KINETIC ENERGY AND A CORRELATION FACTOR: SINGLE AND DOUBLE COMMUTATORS

1. Premises and notation

Atomic units: lengths in bohr, energies in hartree. Electrons 1 and 2 have position vectors 𝐫₁, 𝐫₂ and nuclear distances r₁, r₂. Write

  u = r₁₂ = |𝐫₁ − 𝐫₂|,  𝐧 = (𝐫₁ − 𝐫₂)/u,  D = ∇₁ − ∇₂,
  T = T₁ + T₂ = −½∇₁² − ½∇₂².

The correlation factor f(u) is real and acts by multiplication. A prime means d/du. Assume:

• f is twice continuously differentiable for u > 0; near u = 0, f and f′ are bounded and |f″| ≤ constant/u.
• The functions ψ acted on are continuous, with locally bounded first derivatives and locally integrable second derivatives.

The product fψ then has the properties required of ψ, so T and f can be applied in either order.

2. Derivatives of the factor

From u² = (𝐫₁ − 𝐫₂)·(𝐫₁ − 𝐫₂) follow ∇₁u = 𝐧 and ∇₂u = −𝐧. The chain rule gives

  ∇₁f = f′𝐧,  ∇₂f = −f′𝐧.

In three dimensions ∇₁·𝐧 = 2/u, and ∇₁f′ = f″𝐧. Hence

  ∇₁²f = f″ + 2f′/u.

Two minus signs cancel for electron 2, so ∇₂²f has the same value.

No delta function arises at u = 0: the flux of ∇₁f through a sphere of radius ε about 𝐫₂ is 4πε²f′(ε), which tends to zero with ε because f′ is bounded.

3. Single commutator

The product rule for electron i reads

  ∇ᵢ²(fψ) = (∇ᵢ²f)ψ + 2(∇ᵢf)·∇ᵢψ + f∇ᵢ²ψ.

Multiply by −½ and subtract fTᵢψ:

  [Tᵢ, f]ψ = −½(∇ᵢ²f)ψ − (∇ᵢf)·∇ᵢψ.

Sum over i = 1, 2. The two Laplacian terms are equal and add up; the gradient terms combine into D:

  [T, f] = −(f″ + 2f′/u) − f′ 𝐧·D.  (I)

4. Double commutator

The first part of (I) is a multiplication and commutes with f. For the second part,

  [f, −f′𝐧·D]ψ = −f f′𝐧·Dψ + f′𝐧·D(fψ) = f′(𝐧·Df)ψ.

Since Df = ∇₁f − ∇₂f = 2f′𝐧 and 𝐧·𝐧 = 1,

  [f, [T, f]] = 2f′(u)².  (II)

All derivatives acting on ψ have cancelled: the double commutator is a non-negative function of u.

5. Two factors

Linear factor, f = u: f′ = 1, f″ = 0, so

  [T, u] = −2/u − 𝐧·D,  [u, [T, u]] = 2.

Slater-type factor, f = −exp(−γu)/γ with γ > 0: f′ = exp(−γu), f″ = −γ exp(−γu), so

  [T, f] = exp(−γu)(γ − 2/u − 𝐧·D),  [f, [T, f]] = 2 exp(−2γu).

For γ → 0 both commutators go over into those of the linear factor.

6. Two-electron ion of charge Z

Take a fixed point nucleus and the nonrelativistic Hamiltonian H = H₀ + 1/u, with

  H₀ = T − Z/r₁ − Z/r₂.

The normalised function Φ = (Z³/π) exp[−Z(r₁ + r₂)] satisfies H₀Φ = E₀Φ with E₀ = −Z², because −½∇²exp(−Zr) = (−Z²/2 + Z/r) exp(−Zr). Angle brackets ⟨…⟩ denote averages over Φ.

The nuclear attraction commutes with f, so [H₀, f] = [T, f]. Expanding,

  [f, [H₀, f]] = 2fH₀f − f²H₀ − H₀f².

Set f = u. The functions uΦ and u²Φ decay exponentially, and their second derivatives are square integrable, since the singularities are no stronger than 1/u, 1/r₁ or 1/r₂. H₀ may therefore act to the left or to the right. Averaging and using H₀Φ = E₀Φ gives

  ⟨u(H₀ − E₀)u⟩ = ½⟨[u, [T, u]]⟩ = 1.  (III)

This value does not depend on Z.

Check through (I). Here (H₀ − E₀)uΦ = [T, u]Φ. With θ the angle between 𝐫₁ and 𝐫₂,

  u𝐧·DΦ = −Z(𝐫₁ − 𝐫₂)·(𝐫₁/r₁ − 𝐫₂/r₂)Φ = −Z(r₁ + r₂)(1 − cos θ)Φ.

Φ does not depend on θ, so the cos θ term averages to zero. With ⟨r₁ + r₂⟩ = 3/Z,

  ⟨u[T, u]⟩ = −2 + Z·3/Z = 1,

in agreement with (III).

7. Trial function with a linear factor

Let Ψ = (1 + cu)Φ with real c. Three contributions enter ⟨Ψ|H₀ − E₀|Ψ⟩:

• The term without c vanishes, since (H₀ − E₀)Φ = 0.
• The terms linear in c vanish for the same reason, with H₀ − E₀ acting on the bare Φ.
• The quadratic term is c², by (III).

The repulsion contributes ⟨(1 + cu)²/u⟩ = ⟨1/u⟩ + 2c + c²⟨u⟩. With a = ⟨1/u⟩ and the norm N = 1 + 2c⟨u⟩ + c²⟨u²⟩,

  E(c) = −Z² + W(c),
  W(c) = [a + 2c + (1 + ⟨u⟩)c²]/N.  (IV)

The 1 in the bracket (1 + ⟨u⟩) is the double-commutator term.

The single commutator fixes the behaviour at coalescence:

  (H − E₀)Ψ = (1 − 2c)Φ/u + cΦ − c𝐧·DΦ.

The last two terms are bounded. The 1/u singularity cancels for c = ½.

8. The averages

Fix 𝐫₁ and use it as polar axis for 𝐫₂. From u² = r₁² + r₂² − 2r₁r₂cos θ, at fixed r₁ and r₂, u du = r₁r₂ sin θ dθ. For functions of r₁, r₂ and u the volume element is therefore 8π²r₁r₂u dr₁dr₂du.

Put s = r₁ + r₂ and t = r₁ − r₂. Then dr₁dr₂ = ½ds dt and r₁r₂ = (s² − t²)/4, so the element becomes

  π²(s² − t²)u ds dt du,  −u ≤ t ≤ u,  0 ≤ u ≤ s.

The t-integral of s² − t² is 2s²u − 2u³/3. For integer k > −3,

  ⟨uᵏ⟩ = Z⁶ ∫₀^∞ ds exp(−2Zs) ∫₀^s du uᵏ⁺¹(2s²u − 2u³/3).

The u-integral is 4(k + 6)sᵏ⁺⁵/[3(k + 3)(k + 5)], and the s-integral of sᵏ⁺⁵exp(−2Zs) is (k + 5)!/(2Z)ᵏ⁺⁶. Together,

  ⟨uᵏ⟩ = (k + 6)(k + 4)!/[3(k + 3)2ᵏ⁺⁴Zᵏ].

The case k = 0 returns 1. The averages needed are

  a = ⟨1/u⟩ = 5Z/8,  ⟨u⟩ = 35/(16Z),  ⟨u²⟩ = 6/Z².

9. Minimising the energy

Stationarity of the quotient in the space spanned by Φ and uΦ requires

  (a − W) + (1 − ⟨u⟩W)c = 0,
  (1 − ⟨u⟩W) + (1 + ⟨u⟩ − ⟨u²⟩W)c = 0.

Eliminating c gives αW² − βW + κ = 0, with

  α = ⟨u²⟩ − ⟨u⟩²,  β = 1 + a⟨u²⟩ − ⟨u⟩,  κ = a(1 + ⟨u⟩) − 1.

α is the variance of u and is positive. The lower root is the minimum:

  W = [β − √(β² − 4ακ)]/(2α),  c = (a − W)/(⟨u⟩W − 1).  (V)

By the variational principle, −Z² + W is an upper bound to the ground-state energy of H.

10. Numerical illustration: Li⁺

For Z = 3 the averages are a = 1.875, ⟨u⟩ = 0.7292 and ⟨u²⟩ = 0.6667. Equation (V) gives

  c = 0.4803 bohr⁻¹,  W = 1.7444 hartree.

The two parts of W, each divided by the norm N = 1.854, are

  double-commutator term c²/N:  0.1244 hartree
  electron repulsion (a + 2c + c²⟨u⟩)/N:  1.6200 hartree

Without the factor (c = 0), the first part is zero and the repulsion is 1.875 hartree. The linear factor thus lowers the repulsion by 0.2550 hartree at a cost of 0.1244 hartree in ⟨H₀⟩. The net lowering is 0.1306 hartree, or 3.55 eV.

At which c does the gain in repulsion exceed the cost in ⟨H₀⟩ by the most? The plot shows the lowering of the repulsion, the double-commutator cost c²/N and their difference as functions of c, with Z = 3 held fixed. Gain and cost both grow with c over the range shown, but the net lowering peaks at c = 0.4803 bohr⁻¹ and shrinks beyond it as the cost catches up.

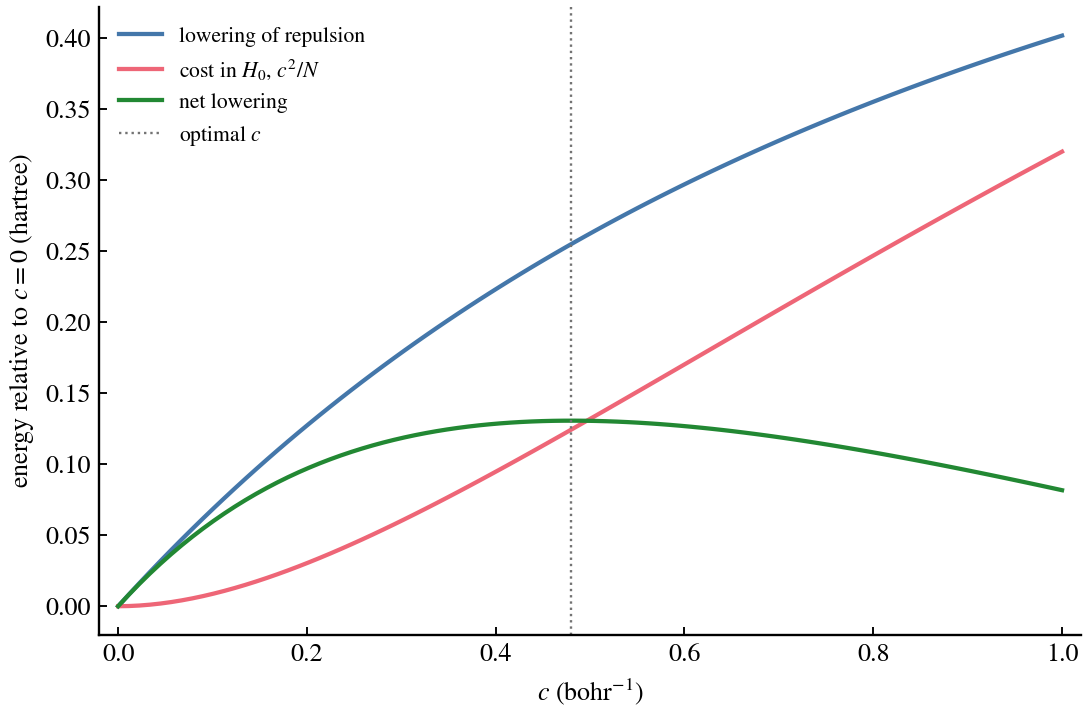

The total energy falls from −7.1250 hartree to

  E = −7.2556 hartree.

The optimal c lies below ½, so a 1/u term with coefficient 1 − 2c = 0.0395 remains in (H − E₀)Ψ.